\section*{Barrier height and tunnelling mass from the scatter of contact resistance}

The doping dependence of a tunnelling contact's mean resistance fixes its tunnelling exponent. The scatter from contact to contact then fixes the number of dopants in the depletion layer. Together they separate the barrier height from the tunnelling mass.

\subsection*{Model}

A Ti contact of area $A=15\,\mathrm{nm}\times15\,\mathrm{nm}$ lies on p-SiGe with active acceptor density $N$. The elementary charge is $q$, and the barrier height $\phi_B$ is an energy. The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, with an assumed $\varepsilon_r=13$. The premises are:
\begin{enumerate}
\item The depletion approximation holds, without image force. The Fermi level of the neutral SiGe is placed at the valence-band edge, so the band bending equals $\phi_B$.
\item Transport is by field emission: holes of one parabolic band of mass $m$ tunnel at the Fermi level with WKB probability $e^{-S}$. The contact resistivity is $\rho_c=\rho_0e^{S}$ and the resistance is $R=\rho_c/A$.
\item The parameters $\phi_B$, $m$ and $\rho_0$ are independent of $N$ and the same for all contacts.
\item The acceptor count in the nominal depletion volume is Poisson distributed. Its deviation from the mean acts as a uniform shift of $N$ and is kept to first order.
\end{enumerate}

\subsection*{Forward problem}

Poisson's equation, $U''=q^2N/\varepsilon$ with $U(0)=\phi_B$ and $U(W)=U'(W)=0$, gives the hole barrier at depth $x$ and the depletion width:
\begin{equation}
U(x)=\phi_B\left(1-\frac{x}{W}\right)^2,\qquad W=\sqrt{\frac{2\varepsilon\phi_B}{q^2N}}.
\label{eq:barrier}
\end{equation}
The tunnelling exponent is
\begin{equation}
S=\frac{2}{\hbar}\int_0^W\!\sqrt{2mU}\,dx=\frac{W\sqrt{2m\phi_B}}{\hbar}=\frac{\phi_B}{E_{00}},\qquad
E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}}.
\label{eq:S}
\end{equation}
The depletion volume holds on average $n=NWA$ acceptors, with variance $n$. By premise 4, $\delta N/N=\delta n/n$. Since $S\propto N^{-1/2}$,
\begin{equation}
\delta\ln\rho_c=-\frac{S}{2}\,\frac{\delta n}{n},\qquad
\sigma\equiv\operatorname{std}(\ln\rho_c)=\frac{\phi_B}{2E_{00}}\,\frac{1}{\sqrt{NWA}}.
\label{eq:sigma}
\end{equation}
With $n\propto N^{1/2}$ this gives $\sigma^2\propto N^{-3/2}$.

Let the readings of $\ln R$ carry a further scatter of zero mean and standard deviation $s_0$, independent of the doping and uncorrelated with the count. The geometric mean $\bar R$ and the standard deviation $s$ of $\ln R$ then obey
\begin{equation}
\ln\bar R=\ln\frac{\rho_0}{A}+S,\qquad s^2=\sigma^2+s_0^2.
\label{eq:obs}
\end{equation}
In $\bar R$ the barrier and the mass enter through the product $\phi_B\sqrt m$, so mean resistances at any number of dopings cannot separate them. The dopant scatter scales differently, $\sigma\propto\phi_B^{3/4}m^{1/2}$, and can.

\subsection*{Data}

The following values are made up for the exercise. On each of two wafers, $M=2000$ contacts are read at $T=77$ K.

\begin{center}
\begin{tabular}{cccc}
wafer & $N$ (cm$^{-3}$) & $\bar R$ ($\Omega$) & $s$ \\ \hline
1 & $4 \times 10^{20}$ & $670$ & $0.097$ \\
2 & $10^{20}$ & $3300$ & $0.239$ \\
\end{tabular}
\end{center}

Write $\Delta_X$ for the standard error of $\ln X$, which to first order is the relative error of $X$. Each mean has $\Delta_R=0.02$, sampling included, independently for the two wafers. The area is common to both and has $\Delta_A=0.02$. The dopings and $\varepsilon$ are taken as free of error.

\emph{Problem.} Infer $\phi_B$, $m$, $\rho_0$ and $s_0$, with their errors.

\subsection*{Inversion}

From here on $S$, $\sigma$, $n$, $W$ and $E_{00}$ refer to wafer 1. Wafer 2 has a quarter of the doping, hence exponent $2S$, count $n/2$ and dopant variance $8\sigma^2$. The two means in \eqref{eq:obs} give
\begin{equation}
S=\ln\frac{\bar R_2}{\bar R_1}=1.59,\qquad
\rho_0=\frac{A\bar R_1^2}{\bar R_2}.
\label{eq:means}
\end{equation}
The two variances give
\begin{equation}
\sigma^2=\frac{s_2^2-s_1^2}{7},\qquad s_0^2=\frac{8s_1^2-s_2^2}{7}.
\label{eq:vars}
\end{equation}
A solution with $S>0$, $\sigma>0$ and real $s_0$ requires $\bar R_2>\bar R_1$ and $1<s_2^2/s_1^2\le 8$. The data have $s_2^2/s_1^2=6.07$ and yield $\sigma=0.0826$.

Equation \eqref{eq:sigma} now counts the acceptors, without use of $\varepsilon$, $m$ or $A$:
\begin{equation}
n=\left(\frac{S}{2\sigma}\right)^2=93.
\label{eq:count}
\end{equation}
The depletion width follows as $W=n/(NA)=1.04$ nm. Inserting it in \eqref{eq:barrier} and \eqref{eq:S},
\begin{equation}
\phi_B=\frac{q^2NW^2}{2\varepsilon}=\frac{q^2S^4}{32\,\varepsilon NA^2\sigma^4},\qquad
m=\frac{\hbar^2S^2}{2\phi_BW^2}=\frac{256\,\hbar^2\varepsilon N^3A^4\sigma^8}{q^2S^6}.
\label{eq:inverse}
\end{equation}
The results are $\phi_B=0.30$ eV and $m=0.30\,m_e$, with $m_e$ the free-electron mass, so that $E_{00}=187$ meV. They belong to the model and the made-up data. They depend on the assumed permittivity as $\phi_B\propto1/\varepsilon$ and $m\propto\varepsilon$.

Field emission requires $k_BT\ll E_{00}$, and the linearisation requires a count much larger than one. Both conditions are tighter on wafer 2, where the tunnelling energy is $14\,k_BT$ and the mean count is $47$.

\subsection*{Propagation of errors}

All errors are propagated to first order. For the sampling error take $\ln R$ as Gaussian. The sample variance is then independent of the sample mean and proportional to a $\chi^2$ variable with $M-1$ degrees of freedom. Its relative variance is $2/(M-1)$, so each $s_i$ has
\begin{equation}
\Delta_s=\frac{1}{\sqrt{2(M-1)}}=0.016.
\end{equation}
Differentiating \eqref{eq:means} and \eqref{eq:vars},
\begin{equation}
\delta S=\delta\ln\bar R_2-\delta\ln\bar R_1,\qquad
\delta\ln\sigma=\frac{s_2^2\,\delta\ln s_2-s_1^2\,\delta\ln s_1}{s_2^2-s_1^2}.
\end{equation}
Independent terms add in quadrature:
\begin{equation}
\Delta_S=\frac{\sqrt2\,\Delta_R}{S}=0.018,\qquad
\Delta_\sigma=\Delta_s\frac{\sqrt{s_1^4+s_2^4}}{s_2^2-s_1^2}=0.019.
\end{equation}
The same steps for the other two unknowns give
\begin{equation}
\Delta_{\rho_0}=\sqrt{5\Delta_R^2+\Delta_A^2},\qquad
\Delta_{s_0}=\Delta_s\frac{\sqrt{64s_1^4+s_2^4}}{8s_1^2-s_2^2}.
\end{equation}
The powers in \eqref{eq:inverse} are the amplification factors:
\begin{equation}
\begin{aligned}
\delta\ln\phi_B&=4\,\delta\ln S-4\,\delta\ln\sigma-2\,\delta\ln A,\\
\delta\ln m&=-6\,\delta\ln S+8\,\delta\ln\sigma+4\,\delta\ln A.
\end{aligned}
\label{eq:jac}
\end{equation}
The errors of $S$, $\sigma$ and $A$ are mutually independent, so
\begin{equation}
\begin{aligned}
\Delta_{\phi_B}^2&=16\Delta_S^2+16\Delta_\sigma^2+4\Delta_A^2,\\
\Delta_m^2&=36\Delta_S^2+64\Delta_\sigma^2+16\Delta_A^2,\\
\operatorname{cov}(\ln\phi_B,\ln m)&=-24\Delta_S^2-32\Delta_\sigma^2-8\Delta_A^2.
\end{aligned}
\end{equation}

\begin{center}
\begin{tabular}{ccc}
parameter & inferred value & $\Delta$ \\ \hline
$\phi_B$ & $0.30$ eV & $0.11$ \\
$m/m_e$ & $0.30$ & $0.20$ \\
$\rho_0$ & $3.1 \times 10^{-10}\ \Omega\,\mathrm{cm}^2$ & $0.049$ \\
$s_0$ & $0.051$ & $0.082$ \\
\end{tabular}
\end{center}

The correlation coefficient of $\ln\phi_B$ and $\ln m$ is $-0.991$. The error ellipse is narrow because, by \eqref{eq:jac}, $\delta\ln(\phi_B\sqrt m)=\delta\ln S$: the errors of $\sigma$ and $A$ cancel in this product, which is known to $1.8$ percent.

Omitting $s_0$ causes a bias. Putting $s_1$ in place of $\sigma$ in \eqref{eq:inverse} multiplies $\phi_B$ by $(\sigma/s_1)^4=0.52$ and $m$ by $(s_1/\sigma)^8=3.6$.

\subsection*{Dependence on the uniform-shift premise}

Replace premise 4 by independent Poisson counts in slices of reduced depth $z=x/W$, each spread evenly over the area. Add $\delta n$ acceptors at $z_0$ and put $\eta=\delta n/n$. For a general profile,
\begin{equation}
U(x)=\frac{q^2}{\varepsilon}\int_x^W(x'-x)\,N(x')\,dx'.
\end{equation}
Holding $U(0)=\phi_B$ gives $\delta W/W=-\eta z_0$, and then
\begin{equation}
\frac{\delta U}{\phi_B}=2\eta\left[\max(z_0-z,0)-z_0(1-z)\right].
\end{equation}
Varying the integral in \eqref{eq:S},
\begin{equation}
\delta S=S\int_0^1\frac{\delta U/\phi_B}{1-z}\,dz=S\eta\,K(z_0),\qquad K(z)=2(1-z)\ln(1-z).
\end{equation}
The mean weight $\int_0^1K\,dz=-1/2$ reproduces the uniform shift in \eqref{eq:sigma}. A slice $dz$ has count variance $n\,dz$, so
\begin{equation}
\sigma^2=\frac{S^2}{n}\int_0^1K^2\,dz=\frac{32}{27}\,\frac{S^2}{4n}.
\end{equation}
The scaling with $N$ is unchanged, so \eqref{eq:means} and \eqref{eq:vars} stand, and the data cannot distinguish the two premises. The inferred $n$ and $W$ grow by $32/27$. The barrier becomes $(32/27)^2\phi_B=0.42$ eV and the mass $(27/32)^4m=0.15\,m_e$. The shift of $\ln\phi_B$ is $3.0$ times its standard error, so the choice of premise moves the barrier by more than the data errors do. The product $\phi_B\sqrt m$ is the same under both premises.

The barrier height $\phi_B$ is varied in the figure, which shows the mass needed to reproduce $S=1.59$ ($m\propto\phi_B^{-2}$) or $\sigma=0.0826$ ($m\propto\phi_B^{-3/2}$) on wafer 1, with $N$, $A$ and $\varepsilon_r=13$ held fixed. The solution is the crossing of the two constraints, at $0.30$ eV for the uniform shift. Because the slopes are so similar, lowering the scatter line by only the factor $27/32$ for independent slices moves the crossing along the line of the means to $0.42$ eV and about halves the mass.

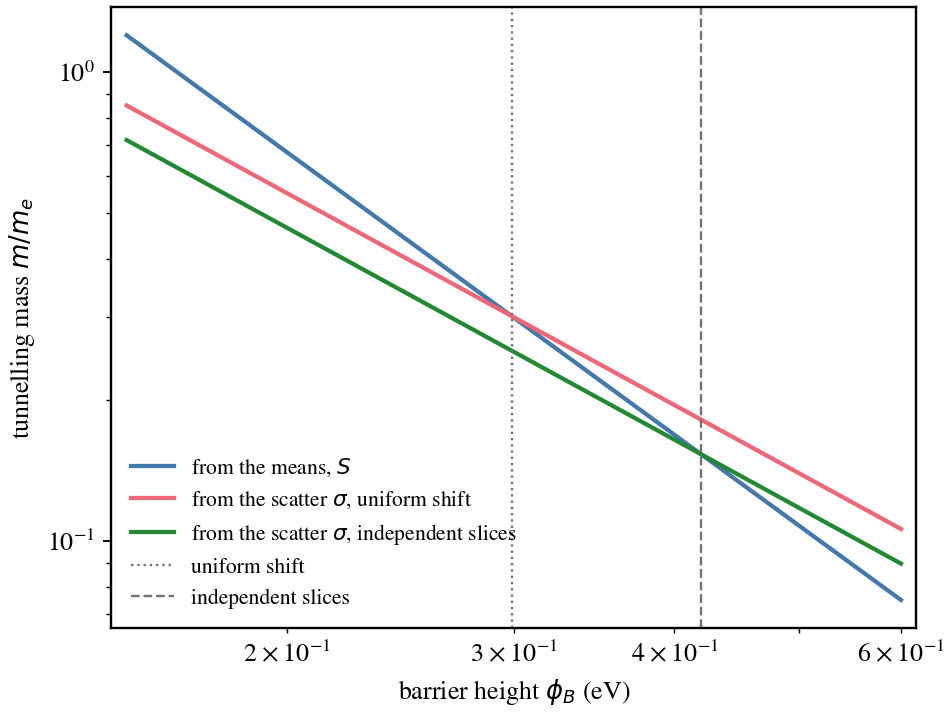

